# Zero leaks, one rate: comments on an upper confidence bound

**The result.** Leaks form a Poisson process with constant rate $\lambda$ per valve-year. If no leak occurs in a total exposure $E$, the one-sided upper confidence bound at level $C$ is

$$\lambda_U=\frac{L}{E},\qquad L=-\ln(1-C).$$

The comments below follow one premise, the constant rate, through the derivation. They use 1000 diaphragm valves in NF₃ panels, observed for 4 years without a leak. Every valve stays under observation and every leak is counted, so $E$ is 4000 valve-years. At $C$ = 0.95, $L$ is 2.996 and the bound is 7.49 × 10⁻⁴ leaks per valve-year.

**On "confidence": what has probability $C$?** The rate is a fixed number; the bound varies with the count $N$. Write $\mu=\lambda E$ for the expected count and $F_n(\mu)=P(N\le n)$. For a Poisson count,

$$F_n(\mu)=\sum_{j=0}^{n}\frac{\mu^j e^{-\mu}}{j!},\qquad \frac{dF_n}{d\mu}=-\frac{\mu^n e^{-\mu}}{n!}.$$

Thus $F_n$ falls steadily from 1 to 0 as $\mu$ grows, and $F_n(U_n)=1-C$ defines one bound $U_n$ for each possible count. The bound misses the true $\mu$ when $U_N<\mu$, which is the same as $F_N(\mu)<1-C$. Since $F_n$ increases with $n$, the counts that satisfy this are either none or a run $0,\dots,n^*$. In the second case their total probability is $F_{n^*}(\mu)<1-C$. The rule therefore covers $\mu$ with probability at least $C$. For $n=0$ the defining equation is $e^{-U_0}=1-C$, which gives $U_0=L$.

**On "constant": where does the premise enter?** It enters in the step $P(N=0)=e^{-\lambda E}$. That step needs less than a constant rate. Let valve $i$ have its own fixed rate $\lambda_i(t)$, which may vary in time, and let the valves leak independently. The probabilities of no leak multiply:

$$P(N=0)=\exp\Big(-\sum_i\int\lambda_i(t)\,dt\Big)=e^{-\bar\lambda E},$$

where $\bar\lambda$ is the average rate over the exposure. The bound holds unchanged for $\bar\lambda$. Fixed differences between valves or years need no correction; what matters is that the expected count is a fixed number.

**Dropping the premise: a rate that is itself drawn.** Divide the exposure into $G$ groups of equal size. In group $g$ the rate is $\lambda X_g$, where the factors $X_g$ are positive, independent and identically distributed, with mean 1 and variance $v$. Given the factors, leaks are again Poisson. A group may be one valve, one panel or the whole fleet. Now $\lambda$ is the mean rate over repeated draws of the factors.

Given the factors, the total count is Poisson with mean $\mu\bar X$, where

$$\bar X=\frac1G\sum_{g=1}^{G}X_g,\qquad \langle\bar X\rangle=1,\qquad \operatorname{var}\bar X=\frac vG .$$

Averaging over the factors replaces the exponential by

$$P(N=0)=\big\langle e^{-\mu\bar X}\big\rangle .$$

Because $\bar X>0$, this still falls from 1 to 0 as $\mu$ grows. The averaged $F_n$ does so too, and the coverage argument above carries over.

**Which way does the bound move?** The exponential is convex, so Jensen's inequality gives $\langle e^{-\mu\bar X}\rangle>e^{-\mu}$ for $v>0$ and $\mu>0$. At $\mu=L$ the probability of no leak thus exceeds $1-C$. The curve has to fall further before it reaches $1-C$, so the bound on the mean rate moves up.

**The first correction, with the steps written out.** Hold $G$ and $L$ fixed and let the spread shrink. Put $X_g=1+\sqrt v\,Z_g$, where the $Z_g$ have a fixed, bounded distribution with mean 0 and variance 1. Then $\bar X=1+\eta Z$ with $\eta^2=v/G$, and $Z$ also has mean 0 and variance 1. Expanding in $\eta$,

$$\big\langle e^{-\mu\bar X}\big\rangle=e^{-\mu}\Big(1+\frac{\eta^2\mu^2}{2}+O(\eta^3)\Big).$$

The linear term has vanished because $\langle Z\rangle=0$. Take the logarithm and set it equal to $-L$:

$$\mu=L+\frac{\eta^2\mu^2}{2}+O(\eta^3).$$

On the right, $\mu$ may be replaced by $L$, since the two differ at order $\eta^2$ and the term already carries $\eta^2$. Hence

$$\boxed{\;\lambda_U=\frac LE\left(1+\frac{vL}{2G}\right)+O(v^{3/2})\;}$$

The relative correction $vL/(2G)$ does not contain $E$. With $v$ and $G$ fixed, a longer observation lowers the bound but leaves this fraction as it was.

**A closed form to compare with.** Let each $X_g$ follow a gamma distribution with mean 1 and variance $v$. Then $\langle e^{-sX_g}\rangle=(1+vs)^{-1/v}$. With $s=\mu/G$ and $G$ independent factors,

$$\Big(1+\frac{v\mu}{G}\Big)^{-G/v}=1-C
\quad\Longrightarrow\quad
\lambda_U=\frac{G}{vE}\left(e^{vL/G}-1\right).$$

Its series is

$$\lambda_U=\frac LE\left(1+\frac{vL}{2G}+\frac{v^2L^2}{6G^2}+\dots\right).$$

The first correction agrees with the boxed result. All later terms are positive, so for gamma factors the first correction falls short of the full one.

**How large is it for these valves?** Take an assumed relative standard deviation of 0.3 for the factors, so that $v$ = 0.090. For the middle case, assume 50 panels with equal numbers of valves. Each factor lasts for the whole observation.

| Factor shared by | $G$ | First correction, % | Full gamma correction, % | Bound with first correction, per valve-year |
|---|---:|---:|---:|---:|
| the whole fleet | 1 | 13.5 | 14.8 | 8.499 × 10⁻⁴ |
| the valves of one panel | 50 | 0.270 | 0.270 | 7.510 × 10⁻⁴ |
| no other valve | 1000 | 0.0135 | 0.0135 | 7.490 × 10⁻⁴ |

The same spread $v$ stands in all three rows. The correction changes because independent factors average out, while a common factor does not. For the common factor, the first correction supplies 91.2 percent of the full gamma correction.

How far does the first correction carry as the spread of a common factor grows? The plot shows it beside the full gamma correction against the relative standard deviation $\sqrt v$, with $G=1$ and $C$ = 0.95 held fixed. The curves nearly coincide at small spread and then separate: at $\sqrt v$ = 0.6 the first correction gives 53.9 percent, the full one 79.9 percent.

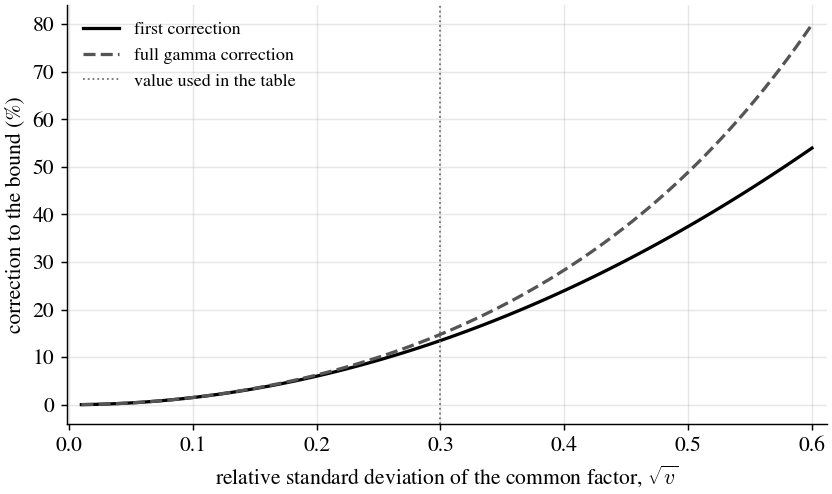

**On "about $3/E$".** At this level, replacing $L$ by 3 raises the bound by 0.142 percent. That is more than the correction for individual valve factors, but less than the correction for panel factors. The rounding therefore covers the first case in this model and fails to cover the second.

**What if the correction is left out?** Suppose the whole fleet shares one gamma factor and $L/E$ is still quoted as the bound on the mean rate. At $\mu=L$ the probability of no leak is $(1+vL)^{-1/v}$, or 7.05 percent, instead of 5 percent. The quoted number is then the zero-count bound at a level of 93.0 percent.

**Which rate is being bounded?** The rate realised in this fleet is $\lambda\bar X$. Once the factors have been drawn, it is a fixed number and the count is Poisson with mean $\lambda\bar X E$. For that rate $L/E$ needs no correction. The correction belongs to $\lambda$, which governs a new fleet with newly drawn factors. For a new fleet of the same size, the bound on the expected number of leaks in one year is 0.749 without the correction and 0.850 with the first correction for a common factor.